# The electron propagator by inner projection and partitioning

**Conventions.** A finite set of real orthonormal spin orbitals, with annihilators $c_p$, carries the Hamiltonian

$$H=\sum_{pq}h_{pq}\,c_p^\dagger c_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,c_p^\dagger c_q^\dagger c_sc_r .$$

Here $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, and in the Coulomb integral $\langle pq|rs\rangle$ electron 1 occupies $p$ and $r$. The $N$-electron ground state $|0\rangle$ is taken to be non-degenerate, with energy $E_0$. For operators $X,Y$ that lower the electron number by one, a scalar product and a superoperator $L$ are defined by

$$(X|Y)=\langle0|X^\dagger Y+YX^\dagger|0\rangle,\qquad LX=[X,H].$$

Bold lower-case letters denote rows of operators. With $\mathbf a=(c_1,c_2,\dots)$, the symbol $(\mathbf a|L\mathbf a)$ is the matrix with elements $(c_p|Lc_q)$. The electron propagator is the matrix

$$G(E)=(\mathbf a|(E-L)^{-1}\mathbf a). \tag{1}$$

The energy $E$ is chosen so that the inverses written below exist.

## Problem 1. The poles of the propagator

Show that $L$ is Hermitian in this scalar product, and find the poles and residues of $G$.

**Solution.** Let $|n\rangle$ be the eigenstates of $H$ with $N-1$ electrons and energies $E_n^-$, and $|m\rangle$ those with $N+1$ electrons and energies $E_m^+$. The ionisation energies are $I_n=E_n^--E_0$ and the electron affinities are $A_m=E_0-E_m^+$. Inserting these states gives

$$(X|Y)=\sum_n\langle n|X|0\rangle^*\langle n|Y|0\rangle+\sum_m\langle0|X|m\rangle^*\langle0|Y|m\rangle .$$

Each operator is thus represented by a vector of amplitudes. An operator whose amplitudes all vanish has zero norm and is identified with zero. The commutator acts on the amplitudes as

$$\langle n|LY|0\rangle=-I_n\langle n|Y|0\rangle,\qquad \langle0|LY|m\rangle=-A_m\langle0|Y|m\rangle .$$

In this representation $L$ is diagonal with real elements, so it is Hermitian. Its resolvent divides each amplitude by $E+I_n$ or $E+A_m$:

$$G_{pq}(E)=\sum_n\frac{\langle0|c_p^\dagger|n\rangle\langle n|c_q|0\rangle}{E+I_n}+\sum_m\frac{\langle0|c_q|m\rangle\langle m|c_p^\dagger|0\rangle}{E+A_m}. \tag{2}$$

Ionisation appears as a pole at $E=-I_n$. Its residue in $G_{pp}$, the pole strength, is $|\langle n|c_p|0\rangle|^2$. The anticommutation relations give $(\mathbf a|\mathbf a)=1$, so the residues of each $G_{pp}$ add up to one.

## Problem 2. Inner projection

Let $\mathbf w=(\mathbf a,\mathbf f)$ be a linearly independent row of operators whose span $L$ maps into itself. Express $G$ through ordinary matrices, and show that $\mathbf w$ may be taken orthonormal.

**Solution.** The span contains $\mathbf a$ and is invariant under $E-L$. Hence $(E-L)^{-1}\mathbf a=\mathbf wC$ with a matrix of coefficients $C$. Applying $E-L$ and taking the scalar product with $\mathbf w$ gives

$$(\mathbf w|(E-L)\mathbf w)\,C=(\mathbf w|\mathbf a).$$

Since $G=(\mathbf a|\mathbf w)C$,

$$G(E)=(\mathbf a|\mathbf w)\,(\mathbf w|(E-L)\mathbf w)^{-1}\,(\mathbf w|\mathbf a). \tag{3}$$

This is the inner projection of the resolvent on the manifold $\mathbf w$. For a manifold that is not invariant, the equation for $C$ makes the residual $\mathbf a-(E-L)\mathbf wC$ orthogonal to $\mathbf w$, and (3) defines the approximate propagator of that manifold.

Under $\mathbf w\to\mathbf wT$ with a non-singular matrix $T$, the factors $T$ and $T^\dagger$ cancel in (3). We may therefore replace $\mathbf f$ in two steps,

$$\mathbf f'=\mathbf f-\mathbf a\,(\mathbf a|\mathbf f),\qquad \mathbf f''=\mathbf f'\,(\mathbf f'|\mathbf f')^{-1/2}.$$

The first step gives $(\mathbf a|\mathbf f')=0$ and the second $(\mathbf f''|\mathbf f'')=1$. From here on $\mathbf f$ denotes the orthonormalised set.

## Problem 3. Partitioning

Eliminate the block $\mathbf f$ from (3) and obtain $G^{-1}$.

**Solution.** For an orthonormal manifold $(\mathbf a|\mathbf w)=(1\;\;0)$. The upper block of $C$ is then $G$ itself. Calling the lower block $C_f$, the equation for $C$ reads

$$\begin{pmatrix}E-(\mathbf a|L\mathbf a)&-(\mathbf a|L\mathbf f)\\-(\mathbf f|L\mathbf a)&E-(\mathbf f|L\mathbf f)\end{pmatrix}\begin{pmatrix}G\\C_f\end{pmatrix}=\begin{pmatrix}1\\0\end{pmatrix}.$$

The second row gives $C_f=[E-(\mathbf f|L\mathbf f)]^{-1}(\mathbf f|L\mathbf a)\,G$. Substitution in the first row yields

$$\boxed{G^{-1}(E)=E-(\mathbf a|L\mathbf a)-(\mathbf a|L\mathbf f)\,[E-(\mathbf f|L\mathbf f)]^{-1}(\mathbf f|L\mathbf a)} \tag{4}$$

For an invariant manifold, (4) is the inverse of (2). For any orthonormal manifold, (3) shows that the poles of $G$ are eigenvalues of the Hermitian matrix $(\mathbf w|L\mathbf w)$.

## Problem 4. The blocks in lowest order

Replace $|0\rangle$ in the scalar product by a canonical Hartree–Fock determinant $\Phi$. Indices $i,j$ label its occupied and $a,b$ its virtual spin orbitals, with $\varepsilon_i<\varepsilon_a$ and

$$h_{pq}+\sum_i\langle pi\|qi\rangle=\varepsilon_p\delta_{pq}.$$

Take for $\mathbf f$ the set $\mathbf f_3$ of the two-hole–one-particle and two-particle–one-hole operators

$$f_{aij}=c_a^\dagger c_jc_i\quad(i<j),\qquad f_{iab}=c_i^\dagger c_bc_a\quad(a<b).$$

Find the blocks of (4), using $H_0=\sum_p\varepsilon_pc_p^\dagger c_p$ in place of $H$ in $(\mathbf f|L\mathbf f)$.

**Solution.** The states $f_{aij}\Phi$ and $f_{iab}^\dagger\Phi$ are distinct normalised determinants, orthogonal to all $c_p\Phi$ and $c_p^\dagger\Phi$. Moreover $f_{aij}^\dagger\Phi=f_{iab}\Phi=0$. The manifold $(\mathbf a,\mathbf f_3)$ is therefore orthonormal as it stands.

The anticommutation relations give the equation of motion

$$Lc_q=\sum_rh_{qr}c_r+\frac12\sum_{rst}\langle qr\|st\rangle\,c_r^\dagger c_tc_s . \tag{5}$$

Bring the triple product into normal order with respect to $\Phi$. Its two contractions together contribute $\sum_{is}\langle qi\|si\rangle c_s$, which combines with the first term to give $\varepsilon_qc_q$.

A normal-ordered triple product annihilates $\Phi$ unless $r$ is virtual and $s,t$ are occupied. Its adjoint annihilates $\Phi$ unless $r$ is occupied and $s,t$ are virtual. All other index patterns have zero norm, and up to such terms

$$Lc_q=\varepsilon_qc_q+\sum_{a,\,i<j}\langle qa\|ij\rangle f_{aij}+\sum_{i,\,a<b}\langle qi\|ab\rangle f_{iab}. \tag{6}$$

The restriction to ordered pairs has absorbed the factor $1/2$. Because the integrals are real, orthonormality gives

$$(c_p|Lc_q)=\varepsilon_p\delta_{pq},\qquad (f_{aij}|Lc_q)=\langle ij\|qa\rangle,\qquad (f_{iab}|Lc_q)=\langle ab\|qi\rangle .$$

The Hermiticity proof of Problem 1 used an eigenstate of $H$, so the reverse block needs its own argument. Expanding the commutators gives

$$(X|LY)-(LX|Y)=\langle\Phi|\,[X^\dagger Y+YX^\dagger,H]\,|\Phi\rangle .$$

For $X=c_p$ and $Y$ in $\mathbf f_3$, the anticommutator is a one-body operator. By Brillouin's theorem its commutator with $H$ has zero expectation value in $\Phi$. Hence $(\mathbf a|L\mathbf f)=(\mathbf f|L\mathbf a)^\dagger$.

Finally, $[c_p,H_0]=\varepsilon_pc_p$ and $[c_p^\dagger,H_0]=-\varepsilon_pc_p^\dagger$ imply

$$[f_{aij},H_0]=(\varepsilon_i+\varepsilon_j-\varepsilon_a)f_{aij},\qquad [f_{iab},H_0]=(\varepsilon_a+\varepsilon_b-\varepsilon_i)f_{iab}. \tag{7}$$

In zeroth order $(\mathbf f|L\mathbf f)$ is diagonal, with these energies as its elements.

## Problem 5. The second-order self-energy

Define the self-energy by $G^{-1}=E-\varepsilon-\Sigma(E)$, where $\varepsilon$ is the diagonal matrix of orbital energies. Find $\Sigma$ from the blocks of Problem 4. Show that for $H(\lambda)=H_0+\lambda(H-H_0)$ the omitted terms are of order $\lambda^3$ or higher, and find the pole strengths when $G$ is diagonal.

**Solution.** Insert (6) and (7) in (4). Each product of integrals is symmetric under exchange of the ordered pair, so the pair sums can be made unrestricted at the cost of a factor $1/2$:

$$\boxed{\Sigma_{pq}(E)=\frac12\sum_{iab}\frac{\langle pi\|ab\rangle\langle ab\|qi\rangle}{E+\varepsilon_i-\varepsilon_a-\varepsilon_b}+\frac12\sum_{aij}\frac{\langle pa\|ij\rangle\langle ij\|qa\rangle}{E+\varepsilon_a-\varepsilon_i-\varepsilon_j}} \tag{8}$$

In $H(\lambda)$ the two-electron integrals are multiplied by $\lambda$, while $\Phi$ and the orbital energies are independent of $\lambda$. Thus (8) is of order $\lambda^2$. To count the omitted terms, return to the true ground state and an invariant manifold, at fixed $E$ away from the zeroth-order poles.

- By (5), $(c_p|Lc_q)$ differs from $\varepsilon_p\delta_{pq}$ by $\lambda\sum_{rs}\langle qr\|ps\rangle$ times the change of $\langle c_r^\dagger c_s\rangle$ from its value in $\Phi$. The first-order wave function consists of double excitations, which a one-body operator does not connect to $\Phi$. The change is of order $\lambda^2$, and the correction to this block is of order $\lambda^3$.
- Since $\mathbf f$ is orthogonal to $\mathbf a$, each coupling block carries a factor $\lambda$. Its leading coefficient is evaluated with $\Phi$, and by (6) this coefficient vanishes for operators orthogonal to $\mathbf f_3$.
- The two coupling blocks supply $\lambda^2$, so corrections to the zeroth-order $(\mathbf f|L\mathbf f)$ enter at order $\lambda^3$ or higher.

Equation (8) therefore contains the whole second-order self-energy.

If $G$ is diagonal, its poles solve the Dyson equation $E=\varepsilon_p+\Sigma_{pp}(E)$. Expanding $G_{pp}^{-1}$ about a root $E_*$ gives the pole strength

$$\Gamma=\frac{1}{1-\Sigma_{pp}'(E_*)} . \tag{9}$$

The numerators of $\Sigma_{pp}$ are squares, so $\Sigma_{pp}'\le0$ and $0<\Gamma\le1$.

## Problem 6. A valence model of beryllium

Describe Be by two non-relativistic electrons outside a frozen $1s^2$ core, with a fixed nucleus of charge $Z$ = 4. Use atomic units, with lengths in bohr and energies in hartree. Each orbital is $u(r)/r$ times a real spherical harmonic, with

$$u_{1s}=2\zeta_1^{3/2}re^{-\zeta_1r},\qquad u_{2p}=\sqrt{\frac{4\zeta_2^5}{3}}\,r^2e^{-\zeta_2r},\qquad u_{2s}=\frac{u_{2p}-S\,u_{1s}}{\sqrt{1-S^2}},$$

where $S=\int_0^\infty u_{1s}u_{2p}\,dr$. The exponents are assumed parameters of the model: $\zeta_1$ = 3.7 and $\zeta_2$ = 1.0. The valence space consists of $2s$ and $2p_\mu$ ($\mu=x,y,z$), each with two spins. Find the Hartree–Fock orbital energies.

**Solution.** The overlap is $S$ = 0.202, and the construction makes $2s$ normalised and orthogonal to $1s$. For orbitals labelled by Greek letters, define

$$t_\alpha=\int_0^\infty\left[\frac12u_\alpha'^2+\left(\frac{l_\alpha(l_\alpha+1)}{2r^2}-\frac Zr\right)u_\alpha^2\right]dr,$$

$$R^k(\alpha\beta;\gamma\delta)=\int_0^\infty\!\!\int_0^\infty u_\alpha(r)u_\beta(r)\,\frac{r_<^k}{r_>^{k+1}}\,u_\gamma(r')u_\delta(r')\,dr\,dr',$$

where $r_<$ and $r_>$ are the smaller and the larger of $r,r'$.

In the multipole expansion of $1/r_{12}$, a spherical charge distribution selects $k=0$ with angular factor 1. The exchange integral of an $s$ and a $p$ orbital selects $k=1$ with angular factor $1/3$. The one-electron energies in the field of the core are therefore

$$h_{2s}=t_{2s}+2R^0(1s1s;2s2s)-R^0(1s2s;1s2s),$$

$$h_{2p}=t_{2p}+2R^0(1s1s;2p2p)-\tfrac13R^1(1s2p;1s2p).$$

The constant energy of the core cancels from ionisation energies and is dropped. The valence Coulomb and exchange integrals are

$$J_{ss}=R^0(2s2s;2s2s),\qquad J_{sp}=R^0(2s2s;2p2p),\qquad \kappa=\tfrac13R^1(2s2p;2s2p).$$

The Fock operator of the determinant $2s^2$ is spherically symmetric and independent of spin. The valence space has one radial function for each $l$, so this operator is diagonal and the determinant is self-consistent. Its orbital energies are

$$\varepsilon_{2s}=h_{2s}+J_{ss},\qquad \varepsilon_{2p}=h_{2p}+2J_{sp}-\kappa,\qquad \Delta\equiv\varepsilon_{2p}-\varepsilon_{2s}.$$

Evaluating the integrals gives the following values for the model.

| Quantity | Value (hartree) |
|---|---|
| $h_{2s}$ | -0.6559 |
| $h_{2p}$ | -0.5146 |
| $J_{ss}$ | 0.3553 |
| $J_{sp}$ | 0.3589 |
| $\kappa$ | 0.0779 |
| $\varepsilon_{2s}$ | -0.3006 |
| $\varepsilon_{2p}$ | 0.1252 |
| $\Delta$ | 0.4258 |

The gap $\Delta$ is positive, as Problem 4 requires. With $\Sigma=0$ the ionisation energy is the Koopmans value $-\varepsilon_{2s}$ = 8.18 eV, with pole strength 1.

## Problem 7. The 2s ionisation from the propagator

Evaluate (8) in this model. Find the $2s$ ionisation energy, its pole strength, and the ionisation pole in the $2p$ channel.

**Solution.** The occupied spin orbitals are $2s{\uparrow}$ and $2s{\downarrow}$, and all virtual ones are $2p$. An integral containing an odd number of $p$ orbitals vanishes by parity. The integrals that remain in (8) are, apart from permutations of the indices,

$$\langle 2s{\uparrow}\;2s{\downarrow}\,\|\,2p_\mu{\uparrow}\;2p_\nu{\downarrow}\rangle=\kappa\,\delta_{\mu\nu}.$$

Different spin orbitals couple to different members of $\mathbf f_3$, so $\Sigma$ is diagonal.

*The 2s channel.* For $p=q=2s{\uparrow}$, the second sum of (8) contains integrals with one $p$ orbital and vanishes. In the first sum $i=2s{\downarrow}$. There are three directions $\mu$, and the two orderings of $a,b$ cancel the factor $1/2$:

$$\Sigma_{2s}(E)=\frac{3\kappa^2}{E+\varepsilon_{2s}-2\varepsilon_{2p}}.$$

With $x=E-\varepsilon_{2s}$ the Dyson equation becomes $x(x-2\Delta)=3\kappa^2$, whose roots are $x=\Delta\pm\sqrt{\Delta^2+3\kappa^2}$. For $\kappa\to0$ the upper root tends to the two-particle–one-hole energy $E=2\varepsilon_{2p}-\varepsilon_{2s}$, so it describes electron attachment. The lower root tends to $E=\varepsilon_{2s}$ and describes the ionisation.

At a root, $-\Sigma_{2s}'=3\kappa^2/(x-2\Delta)^2=x/(x-2\Delta)$. Equation (9) then gives

$$I=-\varepsilon_{2s}+\sqrt{\Delta^2+3\kappa^2}-\Delta,\qquad \Gamma=\frac12\left(1+\frac{\Delta}{\sqrt{\Delta^2+3\kappa^2}}\right). \tag{10}$$

The self-energy raises the ionisation energy by 0.57 eV, to $I$ = 8.75 eV, with $\Gamma$ = 0.977.

*The 2p channel.* For $p=q=2p_\mu{\uparrow}$, the first sum contains integrals with three $p$ orbitals and vanishes. In the second sum $a=2p_\mu{\downarrow}$ and $i,j$ are the two $2s$ spin orbitals:

$$\Sigma_{2p}(E)=\frac{\kappa^2}{E+\varepsilon_{2p}-2\varepsilon_{2s}}.$$

With $y=E-\varepsilon_{2p}$ the Dyson equation is $y(y+2\Delta)=\kappa^2$. Its lower root tends to $E=2\varepsilon_{2s}-\varepsilon_{2p}$ for $\kappa\to0$. This pole is a satellite in which one $2s$ electron is removed and the other is promoted to $2p$. Its energy and its strength per $2p$ spin orbital are

$$I_{\rm sat}=-\varepsilon_{2s}+\sqrt{\Delta^2+\kappa^2},\qquad \Gamma_{\rm sat}=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+\kappa^2}}\right). \tag{11}$$

## Problem 8. The 2s ionisation by diagonalisation

Diagonalise the same model and obtain its ionisation poles from (2). Find the order in $\lambda$ at which (10) and (11) depart from them, and compare the values at $\lambda=1$.

**Solution.** The two-electron space contains two ${}^1S$ states, $2s^2$ and $2p^2$. Their normalised angular factors are 1 and $\sqrt3\cos\theta$, where $\theta$ is the angle between the two position vectors. With the Legendre polynomials $P_k(\cos\theta)$, the angular averages are $\langle\sqrt3\cos\theta\,P_1\rangle=1/\sqrt3$ and $\langle3\cos^2\theta\,P_2\rangle=2/5$. The Hamiltonian in these two states is

$$\begin{pmatrix}2h_{2s}+J_{ss}&\sqrt3\,\kappa\\ \sqrt3\,\kappa&2h_{2p}+U\end{pmatrix},\qquad U=F^0+\tfrac25F^2,$$

where $F^k=R^k(2p2p;2p2p)$ and $U$ = 0.4336 hartree. Half the difference of the diagonal elements is

$$D=\Delta+\eta,\qquad \eta=\tfrac12(U+J_{ss})-2J_{sp}+\kappa,$$

with $\eta$ = -0.2454 hartree and $D$ = 0.1804 hartree. The lower eigenvalue is

$$E_0=2h_{2s}+J_{ss}+D-\sqrt{D^2+3\kappa^2}.$$

By the Slater–Condon rules, the $2s2p$ terms have energies $h_{2s}+h_{2p}+J_{sp}\pm\kappa$, and the other $2p^2$ terms have $2h_{2p}+F^0-F^2/5$ and $2h_{2p}+F^0+F^2/25$. For the integrals of the model they all lie above $E_0$, which is thus the ground-state energy.

The cation has one valence electron, with energy $h_{2s}$ or $h_{2p}$. By (2), the strength of the main pole is the weight of $2s^2$ in the ground state. Marking the results of the diagonalisation by a tilde,

$$\tilde I=h_{2s}-E_0=-\varepsilon_{2s}+\sqrt{D^2+3\kappa^2}-D,\qquad \tilde\Gamma=\frac12\left(1+\frac{D}{\sqrt{D^2+3\kappa^2}}\right). \tag{12}$$

The remaining weight is shared by three directions, so the satellite has $\tilde I_{\rm sat}=h_{2p}-E_0$ and $\tilde\Gamma_{\rm sat}=(1-\tilde\Gamma)/3$.

Equation (12) is (10) with $\Delta$ replaced by $D$. In $H(\lambda)$, $\kappa$ becomes $\lambda\kappa$ and $D$ becomes $\Delta+\lambda\eta$, so

$$\tilde I(\lambda)=-\varepsilon_{2s}+\frac{3\kappa^2}{2\Delta}\lambda^2-\frac{3\kappa^2\eta}{2\Delta^2}\lambda^3+O(\lambda^4).$$

The expansion of (10) has the same $\lambda^2$ term and no $\lambda^3$ term. The main pole is therefore correct through second order, in agreement with Problem 5. For the satellite,

$$\tilde I_{\rm sat}(\lambda)=-\varepsilon_{2s}+\Delta-\lambda\,(2J_{sp}-\kappa-J_{ss})+O(\lambda^2).$$

Equation (11) has no term linear in $\lambda$. The satellite energy departs in first order because it starts from an eigenvalue of $(\mathbf f|L\mathbf f)$, the block that was taken in zeroth order.

At $\lambda=1$ the model gives:

| Method | Main line (eV) | Strength | Satellite (eV) | Strength per $2p$ spin orbital |
|---|---|---|---|---|
| Koopmans | 8.18 | 1 | none | 0 |
| Second-order self-energy | 8.75 | 0.977 | 19.96 | 0.0082 |
| Diagonalisation | 9.40 | 0.900 | 13.24 | 0.0332 |

The function $\sqrt{z^2+3\kappa^2}-z$ is positive and decreases with $z$, and here $D<\Delta$. The $2s$ ionisation energies of the model are consequently ordered as $-\varepsilon_{2s}<I<\tilde I$. The second-order propagator gives 8.75 eV and supplies 47 % of the 1.22 eV by which the diagonalised value exceeds the Koopmans value.

How closely does the second-order propagator follow the diagonalisation as the interaction is switched on? The plot shows the $2s$ ionisation energies (10) and (12) for $H(\lambda)$, with coupling $\lambda\kappa$ and with the orbital energies held fixed, so that $\Delta$ = 0.4258 hartree throughout. Both curves rise from the Koopmans value with the same $\lambda^2$ term and then separate, because $\Delta+\lambda\eta$ in (12) falls to 0.1804 hartree at $\lambda=1$ while (10) keeps the gap $\Delta$.

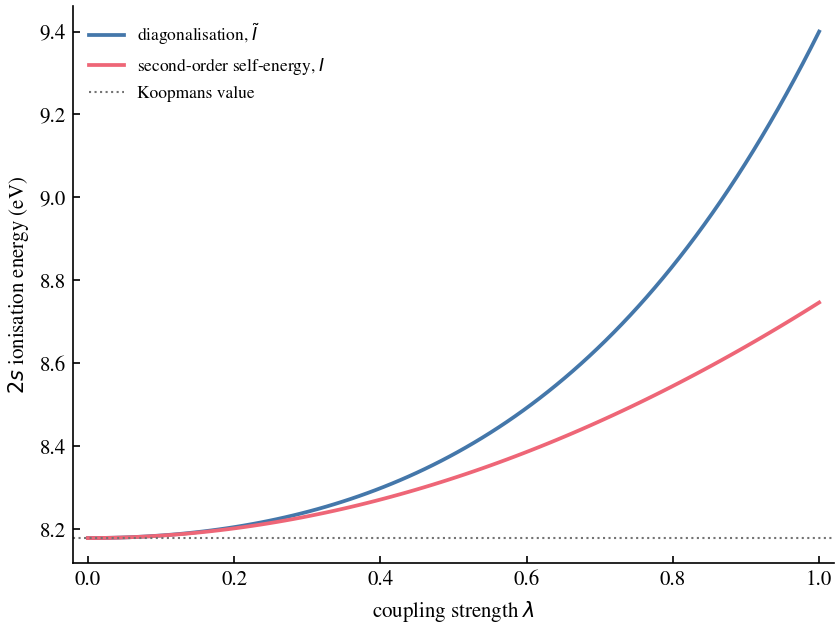

